# Appendix: Slow spins in the inverse Faraday effect

The static Verdet constant fixes the magnetisation that circularly polarised light induces in a transparent medium, on the premise that everything carrying the Faraday rotation stays in equilibrium with the light. In a paramagnet part of the rotation is carried by spins, which need a finite time to relax. This appendix drops the equilibrium premise for the spins, derives the first correction, and evaluates it for nanosecond pulses in a model semiconductor containing paramagnetic ions.

## 1. Conventions and the equilibrium result

SI units are used. The optical field is $\mathrm{Re}[\mathbf E\,e^{-i\omega t}]$, the light travels along $+z$, and its amplitude varies little during an optical period. The static field $B$ also lies along $z$. With

$$
\mathbf E=E_+\frac{\hat{\mathbf x}+i\hat{\mathbf y}}{\sqrt2}+E_-\frac{\hat{\mathbf x}-i\hat{\mathbf y}}{\sqrt2},
$$

the component $E_+$ rotates from $x$ towards $y$. The medium is lossless and, at $B=0$, isotropic with refractive index $n$. To first order in $B$ the relative permittivity acquires the elements

$$
\delta\varepsilon_{xy}=i\kappa B,\qquad \delta\varepsilon_{yx}=-i\kappa B,
$$

with real $\kappa$. The two circular waves then see the permittivities $n^2\mp\kappa B$, the upper sign belonging to $E_+$.

Let a linearly polarised wave rotate by the angle $VBz$ over the distance $z$, counted positive from $x$ towards $y$. Half the phase difference of the circular waves gives

$$
V=\frac{\omega}{2c}\,\frac{n_--n_+}{B}=\frac{\omega\kappa}{2nc}.
$$

The cycle-averaged free energy density due to $\delta\varepsilon$, at fixed field amplitude and temperature, is

$$
F_{\rm opt}=-\frac{\varepsilon_0}{4}\,\delta\varepsilon_{ij}E_i^*E_j
=\frac{\varepsilon_0}{4}\,\kappa B\,S,\qquad S=|E_+|^2-|E_-|^2 .
$$

The magnetisation is $M=-\partial F_{\rm opt}/\partial B=-\varepsilon_0\kappa S/4$. With the intensities $I_\pm=\tfrac12 n\varepsilon_0c|E_\pm|^2$, the difference $\Delta I=I_+-I_-$ and the vacuum wavelength $\lambda_0=2\pi c/\omega$, this becomes

$$
M_{\rm eq}=-\frac{\lambda_0V}{2\pi c}\,\Delta I .
$$

The minus sign belongs to the stated definitions of $V$ and $I_\pm$. It changes if the labels of the two circular waves are exchanged.

## 2. Where equilibrium enters

Differentiating a free energy that depends on $B$ alone hides the internal variables of the medium. In a paramagnet one of them is the spin magnetisation $m$ along $z$. Let the permittivity depend on both $B$ and $m$:

$$
\delta\varepsilon_{xy}=i(\kappa_dB+a\,m).
$$

The term with $\kappa_d$ is taken to follow $B$ without delay, and $a$ is a real coupling constant. For small $m$ the free energy density is

$$
F(m,B)=\frac{\mu_0m^2}{2\chi}-mB+\frac{\varepsilon_0}{4}(\kappa_dB+a\,m)S ,
$$

where the positive susceptibility $\chi$ is defined by $m=\chi B/\mu_0$ in the dark. The minimum of $F$ with respect to $m$ lies at

$$
m_{\rm eq}=\frac{\chi}{\mu_0}\left(B-\frac{\varepsilon_0a}{4}S\right).
$$

To the spins, the light is therefore equivalent to a magnetic field $B_{\rm opt}=-\varepsilon_0aS/4$. The total magnetisation is

$$
M=-\left(\frac{\partial F}{\partial B}\right)_m=m-\frac{\varepsilon_0\kappa_d}{4}S .
$$

Inserting $m=m_{\rm eq}$ at $B=0$ gives

$$
M_{\rm eq}=-\frac{\varepsilon_0}{4}\left(\kappa_d+\frac{a\chi}{\mu_0}\right)S .
$$

The bracket is the coefficient $\kappa$ that a Faraday measurement in a static field yields, because there too $m=\chi B/\mu_0$. The result of Section 1 is recovered, and the assumption is now visible: $m$ has been put at the minimum of $F$ for the instantaneous value of $S$.

The static Verdet constant splits accordingly into $V=V_d+V_p$, with

$$
V_d=\frac{\omega\kappa_d}{2nc},\qquad V_p=\frac{\omega a\chi}{2nc\mu_0}.
$$

The spins are responsible for $V_p$.

## 3. The first correction

Let the spins relax down the slope of the free energy with a single time constant $\tau$:

$$
\frac{dm}{dt}=-\frac{\chi}{\mu_0\tau}\frac{\partial F}{\partial m}=-\frac{m-m_{\rm eq}(t)}{\tau}.
$$

The temperature, $\chi$ and $\tau$ are held constant, and $B=0$ from here on. For spins that start in equilibrium long before the pulse, the solution is

$$
m(t)=\int_0^\infty e^{-u}\,m_{\rm eq}(t-\tau u)\,du .
$$

Two integrations by parts turn it into

$$
m(t)=m_{\rm eq}(t)-\tau\,\dot m_{\rm eq}(t)+\tau^2\int_0^\infty e^{-u}\,\ddot m_{\rm eq}(t-\tau u)\,du .
$$

The last term is at most $\tau^2$ times the largest value of $|\ddot m_{\rm eq}|$. To first order in $\tau$ the total magnetisation is therefore

$$
M(t)=-\frac{\lambda_0}{2\pi c}\left[V\,\Delta I(t)-\tau V_p\frac{d\,\Delta I}{dt}\right].
$$

This contains the equilibrium result and its first correction. The correction is proportional to the paramagnetic part of the Verdet constant. It has opposite signs on the rising and falling sides of a pulse with a single maximum, and it vanishes at that maximum.

The time integral of $M$ over a complete pulse keeps its equilibrium value, since $\int_0^\infty e^{-u}du=1$. The delay redistributes the magnetisation in time without changing its integral.

The same delay appears in the Faraday rotation. In a weak field $\mathrm{Re}[B_\Omega e^{-i\Omega t}]$, uniform over the light path, the relaxation equation gives $m_\Omega=\chi B_\Omega/[\mu_0(1-i\Omega\tau)]$. The rotation is then governed by

$$
V(\Omega)=V_d+\frac{V_p}{1-i\Omega\tau}.
$$

Applied to a Fourier component of $\Delta I$, the relaxation equation yields $M_\Omega=-\lambda_0V(\Omega)\,\Delta I_\Omega/(2\pi c)$. The link between the two effects thus survives the loss of equilibrium, provided that the Verdet constant is taken at the frequency with which the light intensity changes.

## 4. Gaussian pulse

Take pure $E_+$ light with $\Delta I=I_0\exp(-t^2/2w^2)$, and set

$$
q=\frac{\tau}{w},\qquad p=\frac{V_p}{V},\qquad x=\frac tw .
$$

The spin part, divided by its equilibrium value at the pulse centre, is

$$
r(x)=\sqrt{\frac{\pi}{2}}\,\frac1q\,\exp\!\left(\frac1{2q^2}-\frac xq\right)\operatorname{erfc}\!\left(\frac{1/q-x}{\sqrt2}\right).
$$

It satisfies $q\,r'+r=e^{-x^2/2}$ and vanishes for $x\to-\infty$. The whole magnetisation follows as

$$
\frac{M(t)}{M_{\rm eq}(0)}=(1-p)\,e^{-x^2/2}+p\,r(x).
$$

At $t=-w$, on the rising side, the first-order correction relative to $M_{\rm eq}(-w)$ is $-pq$. At $t=+w$ it is $+pq$.

The second derivative of $e^{-x^2/2}$ is $(x^2-1)e^{-x^2/2}$. Its extrema lie at $x=0$ and $x=\pm\sqrt3$, and the largest magnitude, equal to 1, occurs at $x=0$. The terms beyond first order therefore never exceed $|p|q^2$ times $|M_{\rm eq}(0)|$.

The height of the maximum changes in second order. Near the pulse centre, with $x$ of order $q$,

$$
\frac{M}{M_{\rm eq}(0)}\simeq1-\frac{x^2}{2}+pqx-pq^2 .
$$

The maximum lies at $x=pq$, so the magnetisation peaks later than the light by $p\tau$. The peak is lowered by the fraction $p(1-p/2)q^2$. For $V_d=0$ these expressions reduce to a delay $\tau$ and a reduction $q^2/2$.

## 5. Size under nanosecond pulses

The model system is a transparent semiconductor containing paramagnetic ions at 300 K. The light has a vacuum wavelength of 1000 nm, a peak intensity of 10⁸ W/cm², and a full width at half maximum of 5 ns in intensity. The last value corresponds to $w=$ 2.12 ns. The material parameters are assumed: $V_d=$ 10 rad/(T m), $V_p=$ −60 rad/(T m) and $\tau=$ 0.2 ns. They give $V=$ −50.0 rad/(T m), $p=$ 1.20 and $q=$ 0.0942.

The equilibrium formula predicts a peak magnetisation of 0.0265 A/m. At $t=-w$ it predicts 0.0161 A/m, to which the first correction adds −0.00182 A/m. The relative correction there is −11.3 %, while the complete solution gives −11.1 %. The magnetisation peaks 0.240 ns after the light according to the lowest-order formula, and its maximum is lowered by 0.426 %. In this model the assumption of equilibrium thus affects the flanks of the pulse more strongly than the peak.

The linear law for $m_{\rm eq}$ can be checked by taking the ions as spins $\tfrac12$ with moments $\pm\mu_{\rm B}$ and an assumed density $N$ of 10²¹ cm⁻³. In equilibrium

$$
m_{\rm eq}=N\mu_{\rm B}\tanh\frac{\mu_{\rm B}B_{\rm opt}}{k_{\rm B}T}.
$$

The argument of the hyperbolic tangent at peak intensity equals $m_{\rm eq}/(N\mu_{\rm B})$ evaluated with the linear law, which is 3.43 × 10⁻⁶. Saturation lowers $m_{\rm eq}$ by less than one third of the square of this number, as a fraction of $m_{\rm eq}$. It is therefore far smaller than the relaxation correction in the model.

The next table varies the assumed relaxation time and keeps the other parameters. The second and third columns give the relative correction at $t=-w$, and the last gives the magnetisation at the pulse centre.

| $\tau$ (ns) | first order, $-pq$ | complete solution | $M(0)/M_{\rm eq}(0)$ |
|---:|---:|---:|---:|
| 0.1 | −0.0565 | −0.0563 | 0.997 |
| 0.2 | −0.113 | −0.111 | 0.990 |
| 1 | −0.565 | −0.450 | 0.826 |
| 5 | −2.83 | −0.928 | 0.269 |
| 50 | −28.3 | −1.17 | −0.138 |

At $\tau=$ 5 ns the first-order term is more than twice the complete correction in magnitude, so the complete solution is needed there.

At $\tau=$ 50 ns the magnetisation at the pulse centre has the opposite sign to the equilibrium prediction. The reason follows from $r(x)\le\sqrt{2\pi}/q$: for $\tau\gg w$ the spin part fades and $M(0)/M_{\rm eq}(0)$ tends to $1-p=V_d/V$. This limit is negative when $V_d$ and $V$ have opposite signs, as they do for the assumed parameters. The static Verdet constant then predicts the wrong direction of the magnetisation at the pulse centre, and $V_d$ takes its place.

The magnetisation $M(t)/M_{\rm eq}(0)$ is plotted against time for the equilibrium formula and for the complete solution at three relaxation times, with the pulse width held at 5 ns, $V_d$ at 10 rad/(T m) and $V_p$ at −60 rad/(T m). As $\tau$ grows, the maximum becomes lower and moves to later times. At $\tau=$ 50 ns the magnetisation is negative at the pulse centre and turns positive later, as the light fades.

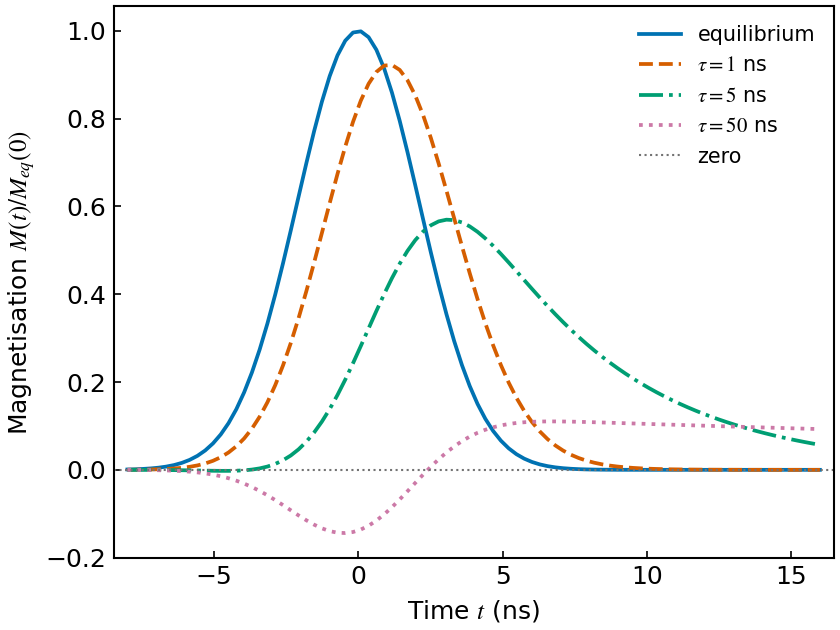

